# Q(1) of H₂, forward and backward: what moves the width, and which way

**Question.** I have the Raman line Q(1) of H₂ in a cell, seen in forward scattering at one density. I change one thing at a time: the density, the angle between the beams, the direction of scattering, the pump wavelength, the temperature. Does the line narrow or broaden, and by how much? For each change I want the sign and a size from reasoning before I compute the profile.

## Conventions and the model gas

- Widths are half widths at half maximum (HWHM). In formulas they are angular frequencies; in numbers I divide by $2\pi$ and quote MHz.
- The detuning $\delta$ is counted from the collision-shifted line centre.
- The refractive index is set to 1, the fields are weak plane waves, and $k$ is constant across the line.
- Density enters as $x=n/n_0$, with $n_0=$ 2.5 × 10²⁵ m⁻³.

The starting conditions are $T=$ 300 K, a pump at 532 nm and $x=1$. The molecular mass is 2.016 amu. The other parameters are assumed, so the numbers below belong to a model gas:

- Raman shift $\tilde\nu_R$: assumed 4150 cm⁻¹.
- Diffusion coefficient at $n_0$: assumed $D_0=$ 1.5 cm²/s, with $D=D_0/x$.
- Dephasing at $n_0$: assumed $\gamma_0/2\pi=$ 25 MHz, with $\gamma=\gamma_0x$.

The phase of the Raman coherence depends on position through $\mathbf k=\mathbf k_L-\mathbf k_S$, the pump wavevector minus the Stokes wavevector. With $\tilde\nu_L$ the pump wavenumber and $\tilde\nu_S=\tilde\nu_L-\tilde\nu_R$,

$$k_f=2\pi\tilde\nu_R,\qquad k_b=2\pi(2\tilde\nu_L-\tilde\nu_R)$$

for forward and backward scattering. Here $k_b/k_f=$ 8.06.

## The result I lean on

Let the velocity along $\mathbf k$ obey a Langevin equation with friction rate $\beta$, and let $s=\sqrt{k_BT/m}$. In equilibrium $\langle v(0)v(t)\rangle=s^2e^{-\beta t}$. The displacement in time $t$ then has the variance

$$\langle\Delta z^2\rangle=2s^2\int_0^t(t-\tau)e^{-\beta\tau}d\tau=\frac{2s^2}{\beta^2}\left(\beta t-1+e^{-\beta t}\right).$$

The displacement is Gaussian, so $\langle e^{ik\Delta z}\rangle=e^{-k^2\langle\Delta z^2\rangle/2}$. I take the dephasing to be independent of the motion and of the speed, which multiplies this by $e^{-\gamma t}$:

$$\Phi(t)=\exp\left[-\gamma t-a\left(\beta t-1+e^{-\beta t}\right)\right],\qquad a=\left(\frac{ks}{\beta}\right)^2 .$$

The line shape is $I(\delta)=\mathrm{Re}\int_0^\infty e^{i\delta t}\Phi(t)\,dt$, the Galatry profile. Its area over $\delta$ is $\pi$, whatever the parameters.

**Free flight, $a\gg1$ and $\gamma\ll ks$.** The exponent tends to $-k^2s^2t^2/2$. The line is a Gaussian of HWHM $\sqrt{2\ln2}\,ks$, proportional to $k$.

**Diffusion, $a\ll1$.** The motional exponent tends to $-k^2Dt$ with $D=s^2/\beta$. The line is a Lorentzian of HWHM

$$W=\gamma+k^2D=\gamma_0x+\frac{k^2D_0}{x}.$$

This is Dicke narrowing: the motional part now falls as the density rises, and it goes as $k^2$.

The friction follows from the diffusion coefficient, $\beta=\beta_0x$ with $\beta_0=k_BT/(mD_0)=$ 8.25 × 10⁹ s⁻¹. At $x=1$ I get $a=$ 0.124 forward and $a=$ 8.03 backward. The same gas is close to diffusion for one direction and close to free flight for the other.

For the calculations I expand $\exp(-ae^{-\beta t})$ in its power series and integrate term by term:

$$I(\delta)=e^{a}\sum_{j=0}^{\infty}\frac{(-a)^j}{j!}\,\frac{\Gamma_j}{\Gamma_j^2+\delta^2},\qquad \Gamma_j=\gamma+k^2D+j\beta .$$

The HWHM is the root of $I(\delta)=I(0)/2$. At the start it is 185 MHz forward, where the diffusion formula gives 187 MHz.

## Where the sign turns

Setting $dW/dx=0$ in the diffusion formula gives

$$x_*^2=\frac{k^2D_0}{\gamma_0},\qquad W_*=2\gamma_0x_*=2k\sqrt{\gamma_0D_0}.$$

The response to a small relative change of density is

$$\frac{d\ln W}{d\ln x}=\frac{x^2-x_*^2}{x^2+x_*^2}.$$

It is negative below $x_*$ and positive above. Forward, $x_*=$ 2.55; backward, $x_*=$ 20.5.

I used the diffusion formula to find $x_*$, so I must ask for $a$ there. Inserting $x_*$ gives $a_*=\gamma_0/\beta_0$, which contains no $k$. Its value is 0.0190, small compared with 1, so the use of the formula is consistent in both directions. The forward width from the full profile is 127 MHz at $x_*$, and it is larger both one tenth below and one tenth above this density.

There is also a scaling that does not need $a\ll1$. Multiply $k$ and $x$ by the same factor $r$. Then $\gamma$ and $\beta$ grow by $r$, while $a$ stays. Every time in $\Phi$ shrinks by $r$, so the whole profile is stretched by $r$. The density of least width and the least width itself are therefore proportional to $k$ in the full model too.

Both profile widths fall to a minimum and then rise, the forward one turning near $x=$ 2.55 and the backward one near $x=$ 20.5. They are plotted against density at 300 K with the pump at 532 nm, together with the diffusion formula for the backward direction. That formula lies far above the backward profile at $x=1$ and joins it as the density rises.

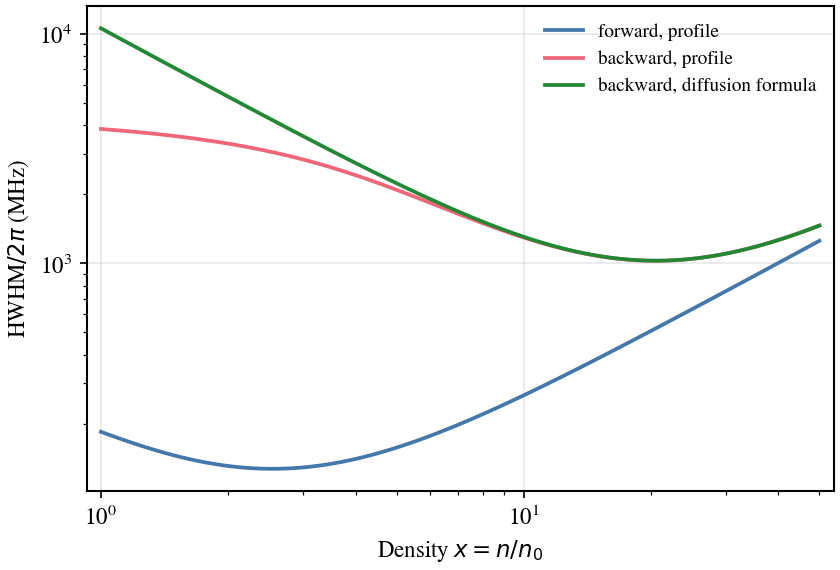

## Change 1: twice the density

**Reasoning, forward.** I start at $x=1$, below $x_*$, so the line should narrow. A doubling is not a small step, so I compare the two widths directly:

$$\frac{W(2x)}{W(x)}=\frac{2x^2+x_*^2/2}{x^2+x_*^2}.$$

This is below 1 when $x<x_*/\sqrt2$, which holds here. The predicted ratio is 0.700.

**Reasoning, backward.** Here $a$ is large, and I expand about free flight:

$$a\left(\beta t-1+e^{-\beta t}\right)=\frac{k^2s^2t^2}{2}-\frac{k^2s^2\beta t^3}{6}+\dots$$

The density enters the motion through the second term. That term slows the decay of $\Phi$, so the peak rises, and at fixed area the line narrows. For the size I set $\gamma=0$ and keep first order in $\varepsilon=\beta/(ks)$:

$$ks\,I(0)=\sqrt{\pi/2}+\varepsilon/3 .$$

Doubling $\varepsilon$ multiplies area over peak by 0.921. I expect a narrowing again, but a weaker one than forward.

**Calculation.** The HWHM goes from 185 to 131 MHz forward, a ratio of 0.709. Backward it goes from 3850 to 3320 MHz, a ratio of 0.863. Both signs and the order of the two responses are as predicted. The backward estimate concerned area over peak, which is a different measure from the HWHM, so the two ratios need not coincide.

## Change 2: the same doubling in a denser gas

**Reasoning.** Now I go from $x=5$ to $x=10$. Both densities lie above the forward $x_*$ and below the backward one. The same added gas should broaden the forward line and narrow the backward line. In the forward direction dephasing is the larger part of $W$; in the backward direction the motional part is, because $k^2$ multiplies it. The diffusion formula predicts ratios of 1.69 forward and 0.584 backward.

**Calculation.** Forward, the width rises from 157 to 266 MHz, a ratio of 1.69. Backward, it falls from 2090 to 1300 MHz, a ratio of 0.620. The signs are opposite, as predicted. The backward size misses the diffusion value because at $x=5$ its $a$ is still 0.321.

## Change 3: the beams cross at a small angle

**Reasoning.** Back to $x=1$ and forward scattering, but with an angle $\theta=$ 0.1 rad between the pump and Stokes directions. The pump and Stokes wavevectors give

$$k^2=k_L^2+k_S^2-2k_Lk_S\cos\theta=k_f^2+4k_Lk_S\sin^2(\theta/2).$$

So $k$ grows and the line broadens. In forward scattering $k_f$ is a difference of two larger numbers, and even a small added transverse part counts: $k^2$ rises by the factor 1.16. The motional part of $W$ rises by the same factor while $\gamma$ stays, so I predict a width ratio of 1.14.

The same misalignment about the backward direction subtracts the term instead, $k^2=k_b^2-4k_Lk_S\sin^2(\theta/2)$. The relative change of $k^2$ is then $-$0.00246, of the opposite sign and much smaller.

**Calculation.** The forward width rises to 209 MHz, a ratio of 1.13.

## Change 4: forward becomes backward

**Reasoning.** At $x=1$ I turn the scattering direction round. The wavevector grows by 8.06, so the line broadens. If I carried the diffusion law over, the motional part would grow by $(k_b/k_f)^2=$ 64.9. That step is wrong here, because $a$ also grows by this factor and leaves the region $a\ll1$. The better estimate takes the backward line as Doppler broadened, of HWHM 4380 MHz, and the forward line as diffusional. Their ratio is 23.4. Friction slows the decay of the backward $\Phi$, so I expect a value somewhat below this.

**Calculation.** The backward width is 3850 MHz and the ratio is 20.8. It lies between $k_b/k_f$ and its square. The change of direction has also changed the regime, and this is why no single power of $k$ describes it.

## Change 5: a pump of twice the wavelength

**Reasoning.** I replace the pump by one at 1064 nm and stay at $x=1$. In forward scattering $k_f=2\pi\tilde\nu_R$ does not contain $\tilde\nu_L$. The predicted change is zero, at any density.

In backward scattering $k_b$ falls, by the factor 0.438, and the line narrows. Free flight would give this factor for the width; diffusion with small $\gamma$ would give its square, 0.192. The new $a$ is 1.54, between the two limits, so I expect a ratio between these two values.

**Calculation.** The backward width becomes 1390 MHz, a ratio of 0.362, inside the predicted interval. Part of the narrowing is the smaller Doppler width, and part is the larger effect of friction at smaller $k$.

## Change 6: a hotter gas in a sealed cell

**Reasoning.** I heat from 300 to 600 K at fixed density. The model needs two more assumptions: $\beta\propto\sqrt T$ at fixed density, as for hard spheres, and $\gamma_0$ independent of $T$. Since $s$ also goes as $\sqrt T$, the parameter $a$ does not change. The gas stays in the same regime, and the motional decay runs faster by $\sqrt{T_2/T_1}=$ 1.41.

The line therefore broadens in both directions. With $\gamma=0$ the factor would be 1.41 in both. Dephasing does not share in the speeding up, and its share is larger forward, so the forward response should be the weaker one. The diffusion formula with $D\propto\sqrt T$ predicts 1.36 forward.

**Calculation.** The ratios are 1.36 forward and 1.413 backward. Both stay below $\sqrt{T_2/T_1}$, and the forward one is the smaller.

## Ledger

| Change | Direction | Predicted ratio | Profile ratio |
|---|---|---|---|
| $x$: 1 to 2 | forward | 0.700 | 0.709 |
| $x$: 1 to 2 | backward | 0.921 (area over peak) | 0.863 |
| $x$: 5 to 10 | forward | 1.69 | 1.69 |
| $x$: 5 to 10 | backward | 0.584 | 0.620 |
| crossing angle | forward | 1.14 | 1.13 |
| direction turned | forward to backward | below 23.4 | 20.8 |
| pump wavelength doubled | forward | 1 | 1 |
| pump wavelength doubled | backward | 0.192 to 0.438 | 0.362 |
| heating, fixed $n$ | forward | 1.36 | 1.36 |
| heating, fixed $n$ | backward | below 1.41 | 1.41 |

My order of questions for any further change in this model: first, what does it do to $a=(ks/\beta)^2$? That fixes whether the motional width goes as $k$ or as $k^2D$. Then, if $a\ll1$, on which side of $x_*=k\sqrt{D_0/\gamma_0}$ does the gas lie? That fixes the sign of the response to density.